# Two-terminal conductance of counter-propagating edge channels

## Problem

A two-dimensional conductor with an insulating interior connects a left contact at voltage $V$ to a right contact at voltage $0$. Each of its two edges has length $L$ and carries $n_d$ downstream and $n_u$ upstream channels. The downstream direction runs from left to right on the upper edge and from right to left on the lower edge. Channels of opposite direction on the same edge exchange current along the whole length.

Find the two-terminal conductance $G(L)$ for $n_d\neq n_u$ and for $n_d=n_u=n$. Evaluate it for a long helical edge pair.

## Premises and conventions

1. The elementary charge is $e>0$, so an electron has charge $-e$. Each spin-resolved mode counts as one channel, $n_d,n_u\ge 1$, and $G_0=e^2/h$.
2. The state is steady and the response is linear in the voltages. Currents are counted from the equilibrium state with all voltages zero, in which no contact delivers a net current.
3. The contacts are reflectionless. They absorb every arriving carrier and fill every departing channel according to their own voltage.
4. The exchange between the two groups of one edge is local. It depends linearly on the group voltages $V_d(s)$ and $V_u(s)$ defined in step 1, with coefficients that do not vary along the edge.
5. No current flows through the interior or between the two edges, and both edges have the same parameters.

The coordinate $s$ runs along an edge in the downstream direction, from $s=0$ to $s=L$.

## Solution

### Step 1. Current carried by one channel

A contact at voltage $V_c$ has the chemical potential $\mu=-eV_c$, measured from the reference level. A one-dimensional channel of velocity $v$ has $1/(hv)$ states per unit length and energy for its direction of motion. The velocity cancels in the excess particle current:

$$
\int v\,\frac{1}{hv}\,[f(E-\mu)-f(E)]\,dE=\frac{1}{h}\int [f(E-\mu)-f(E)]\,dE=\frac{\mu}{h}.
$$

Here $f$ is the Fermi function, and the channel is taken to exist throughout the energy range in which the bracket differs from zero. The last equality follows from

$$
f(E-\mu)-f(E)=\int_0^{\mu}[-f'(E-\mu')]\,d\mu',
$$

because $-f'$ has unit area for every $\mu'$.

Multiplication by the charge $-e$ gives the electric current $-e\mu/h=G_0V_c$, counted along the direction of motion. Between the contacts, the same relation defines the group voltages:

$$
I_d(s)=G_0n_dV_d(s)\ \text{ along }+s,\qquad I_u(s)=G_0n_uV_u(s)\ \text{ along }-s .
$$

### Step 2. Balance equations

By premise 4, the current passing from the downstream to the upstream group per unit length has the form $aV_d-bV_u$. If $V_d=V_u$, the two groups are in equilibrium with each other and the exchange vanishes. Hence $a=b$. Writing $a=G_0g$ defines the exchange rate $g\ge 0$, which has the dimension of an inverse length:

$$
\text{exchange current per length}=G_0\,g\,(V_d-V_u).
$$

Consider the segment from $s$ to $s+ds$. The downstream current enters at $s$ and loses the exchanged part:

$$
I_d(s+ds)=I_d(s)-G_0g(V_d-V_u)\,ds .
$$

The upstream current enters at $s+ds$, gains that part and leaves at $s$:

$$
I_u(s)=I_u(s+ds)+G_0g(V_d-V_u)\,ds .
$$

Both derivatives therefore have the same sign:

$$
n_d\frac{dV_d}{ds}=-g(V_d-V_u),\qquad n_u\frac{dV_u}{ds}=-g(V_d-V_u).
$$

### Step 3. Conserved current and voltage difference

Subtracting the two equations shows that the net current along $+s$ does not depend on $s$. In units of $G_0$ it is

$$
j=n_dV_d-n_uV_u .
$$

Let $D=V_d-V_u$. Dividing the balance equations by $n_d$ and $n_u$ and then subtracting gives

$$
\frac{dD}{ds}=\kappa D,\qquad \kappa=g\left(\frac1{n_u}-\frac1{n_d}\right),
$$

so that $D(s)=D(0)\exp(\kappa s)$. With

$$
y=\exp(-\kappa L)=\exp\left[-gL\left(\frac1{n_u}-\frac1{n_d}\right)\right],
$$

the difference at the far end is $D(L)=D(0)/y$.

### Step 4. Boundary conditions on one edge

Let the contact at $s=0$ have voltage $V_a$ and the contact at $s=L$ voltage $V_b$. Each contact fixes the group that departs from it:

$$
V_d(0)=V_a,\qquad V_u(L)=V_b .
$$

At $s=0$, $V_u=V_a-D(0)$. At $s=L$, $V_d=V_b+D(0)/y$. The conserved current can thus be written in two ways:

$$
j=(n_d-n_u)V_a+n_uD(0),
$$

$$
j=(n_d-n_u)V_b+\frac{n_d}{y}D(0).
$$

Equating them gives, for $n_d\ne n_u$,

$$
D(0)=\frac{y\,(n_d-n_u)(V_a-V_b)}{n_d-n_uy}.
$$

The denominator does not vanish. If $n_d>n_u$, then $y\le1$ and $n_uy<n_d$. If $n_d<n_u$, then $y\ge1$ and $n_uy>n_d$.

Inserting $D(0)$ into the first expression for $j$ gives

$$
j=(n_d-n_u)\left[V_a+\frac{n_uy(V_a-V_b)}{n_d-n_uy}\right]
=\frac{(n_d-n_u)(n_dV_a-n_uyV_b)}{n_d-n_uy}.
$$

This has the Landauer–Büttiker form $j=\tau_dV_a-\tau_uV_b$, with the total transmissions

$$
\tau_d=\frac{n_d(n_d-n_u)}{n_d-n_uy},\qquad
\tau_u=\frac{n_uy(n_d-n_u)}{n_d-n_uy}.
$$

Here $\tau_d$ belongs to transmission along the downstream direction and $\tau_u$ to transmission against it. Their difference is $\tau_d-\tau_u=n_d-n_u$ for every length. Equal contact voltages $V_a=V_b=V_c$ therefore give $j=(n_d-n_u)V_c$, the current of an edge in equilibrium at $V_c$.

### Step 5. Assembly of the contacts

Number the contacts along the downstream direction around the perimeter, and let edge segment $i$ lead from contact $i$ to contact $i+1$. The current delivered by contact $i$ is the net current on the segment that starts there, minus the net current on the segment that ends there:

$$
I_i=G_0\left[\tau_d^{(i)}V_i-\tau_u^{(i)}V_{i+1}-\tau_d^{(i-1)}V_{i-1}+\tau_u^{(i-1)}V_i\right].
$$

For equal voltages the bracket is proportional to $(\tau_d^{(i)}-\tau_u^{(i)})-(\tau_d^{(i-1)}-\tau_u^{(i-1)})$. This is zero because both differences equal $n_d-n_u$.

With two contacts, the neighbour on either side of the left contact is the right contact. The two edges contribute as follows.

- **Upper edge:** $V_a=V$ and $V_b=0$. The current leaving the left contact is $G_0\tau_dV$.
- **Lower edge:** $V_a=0$ and $V_b=V$. The current along the downstream direction, which here points towards the left contact, is $-G_0\tau_uV$. The current leaving the left contact is therefore $+G_0\tau_uV$.

The sum is $I=G_0(\tau_d+\tau_u)V$, and hence

$$
\boxed{\,G=\frac{e^2}{h}\,\frac{(n_d-n_u)(n_d+n_uy)}{n_d-n_uy},\qquad
y=\exp\left[-gL\left(\frac1{n_u}-\frac1{n_d}\right)\right]\,}
$$

for $n_d\neq n_u$.

### Step 6. Dependence on length

Take $n_d>n_u$ and $g>0$. Then $y$ falls from 1 to 0 as $L$ grows from zero to infinity. The derivative

$$
\frac{dG}{dy}=\frac{e^2}{h}\,\frac{2n_dn_u(n_d-n_u)}{(n_d-n_uy)^2}>0
$$

shows that $G$ falls steadily with length, between the limits

$$
G(L\to0)=\frac{e^2}{h}(n_d+n_u),\qquad
G(L\to\infty)=\frac{e^2}{h}(n_d-n_u).
$$

In the short limit every channel transmits fully. In the long limit $\tau_u\to0$ and $\tau_d\to n_d-n_u$.

### Step 7. Equal numbers of channels

For $n_d=n_u=n$ the rate $\kappa$ is zero, and $D$ is constant along the edge. On the upper edge, $j=nD$. The downstream voltage falls linearly:

$$
V_d(s)=V-\frac{gD}{n}s .
$$

At the right end $V_u(L)=0$, so $V_d(L)=D$. This gives

$$
D=V-\frac{gL}{n}D\quad\Longrightarrow\quad D=\frac{V}{1+gL/n},
$$

and the upper edge contributes the conductance $G_0n/(1+gL/n)$. With equal channel numbers, interchanging the two directions leaves the equations of an edge unchanged. The lower edge therefore contributes the same amount, and

$$
\boxed{\,G=\frac{2ne^2}{h}\,\frac{1}{1+gL/n}\,}
$$

The general formula has this limit. Treat $n_d=n+\delta$ as a continuous variable with $n_u=n$. To first order in $\delta$,

$$
y=1-\frac{gL}{n^2}\delta,\qquad
n_d-n_uy=\delta\left(1+\frac{gL}{n}\right),
$$

while the numerator tends to $2n\delta$. The factor $\delta$ cancels, and the boxed expression remains.

The resistance is

$$
\frac1G=\frac{h}{2ne^2}+\frac{h}{2n^2e^2}\,gL .
$$

The first term is the resistance at zero length. The second is Ohmic, that is, proportional to $L$. The two terms are equal at the equilibration length $\lambda=n/g$, where $G$ has half its short-edge value. As $L\to\infty$ the conductance tends to zero, whereas for $n_d>n_u$ it tends to the nonzero value found in step 6.

The plot below shows the conductance against $gL$ for one upstream channel, $n_u=1$, and $n_d=1$, 2 and 3 downstream channels on each edge. Each curve starts at $n_d+n_u$ in units of $e^2/h$. The two curves with unequal channel numbers level off at $n_d-n_u$, while the curve for equal numbers keeps falling towards zero.

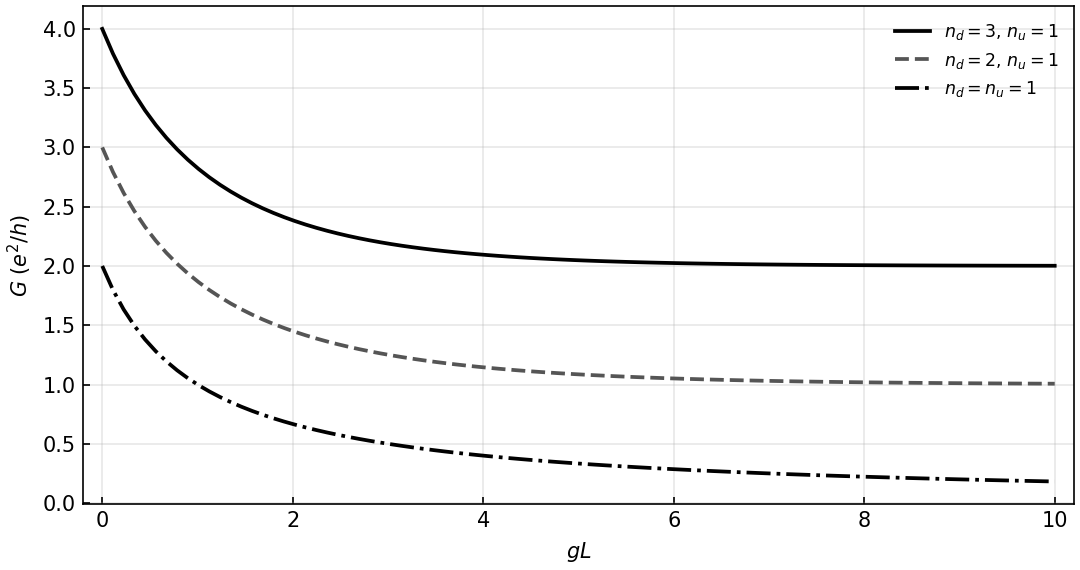

### Step 8. Check by joining two segments

Cut one edge at an interior point into lengths $L_1$ and $L_2$, with factors $y_1$ and $y_2$. Let $V_a$ be applied at the start and $V_b=0$ at the end, with $n_d\ne n_u$. The group voltages at the cut are $V_d^m$ and $V_u^m$. They are the incoming voltages for the second and the first segment respectively:

$$
j=\tau_{d1}V_a-\tau_{u1}V_u^m,\qquad j=\tau_{d2}V_d^m,\qquad j=n_dV_d^m-n_uV_u^m .
$$

The last two relations give $V_u^m=(n_d/\tau_{d2}-1)\,j/n_u$. Insertion into the first gives

$$
\frac{V_a}{j}=\frac{1}{\tau_{d1}}+\frac{\tau_{u1}}{\tau_{d1}}\,\frac{1}{n_u}\left(\frac{n_d}{\tau_{d2}}-1\right).
$$

From step 4, $\tau_{u1}/\tau_{d1}=n_uy_1/n_d$ and $n_d/\tau_{d2}-1=n_u(1-y_2)/(n_d-n_u)$. Therefore

$$
\frac{V_a}{j}=\frac{n_d-n_uy_1+n_uy_1(1-y_2)}{n_d(n_d-n_u)}=\frac{n_d-n_uy_1y_2}{n_d(n_d-n_u)} .
$$

This is $1/\tau_d$ for a single edge with $y=y_1y_2$, which is the factor belonging to the length $L_1+L_2$. The result does not depend on where the edge is cut.

## Numerical illustration: a long helical edge pair

Consider a model device of the HgTe helical-edge kind, with one channel in each direction on each edge, so $n=1$. Both edges have length $L=20$ µm, and the exchange rate is assumed to be $g=0.25$ µm$^{-1}$. The applied voltage is 0.1 mV, and the response is taken as linear at this voltage. The results below are those of the model.

The equilibration length is

$$
\lambda=\frac{1}{g}=4\ \text{µm},
$$

which is shorter than the edge. With $gL=5$, the conductance is

$$
G=\frac{2e^2}{h}\,\frac{1}{1+gL}=0.333\,\frac{e^2}{h}=1.29 × 10⁻⁵\ \text{S}.
$$

| Quantity | Expression | Value |
|---|---|---|
| Resistance at zero length | $h/(2e^2)$ | 1.29 × 10⁴ Ω |
| Length-proportional resistance | $hgL/(2e^2)$ | 6.45 × 10⁴ Ω |
| Total resistance | $1/G$ | 7.74 × 10⁴ Ω |
| Total current | $GV$ | 1.29 nA |
| Downstream voltage at the right end of the upper edge | $V/(1+gL)$ | 16.7 µV |

The length-proportional term exceeds the zero-length term because $L>\lambda$. The two-terminal conductance of this helical edge pair is **0.333 $e^2/h$**, compared with $2e^2/h$ at zero length.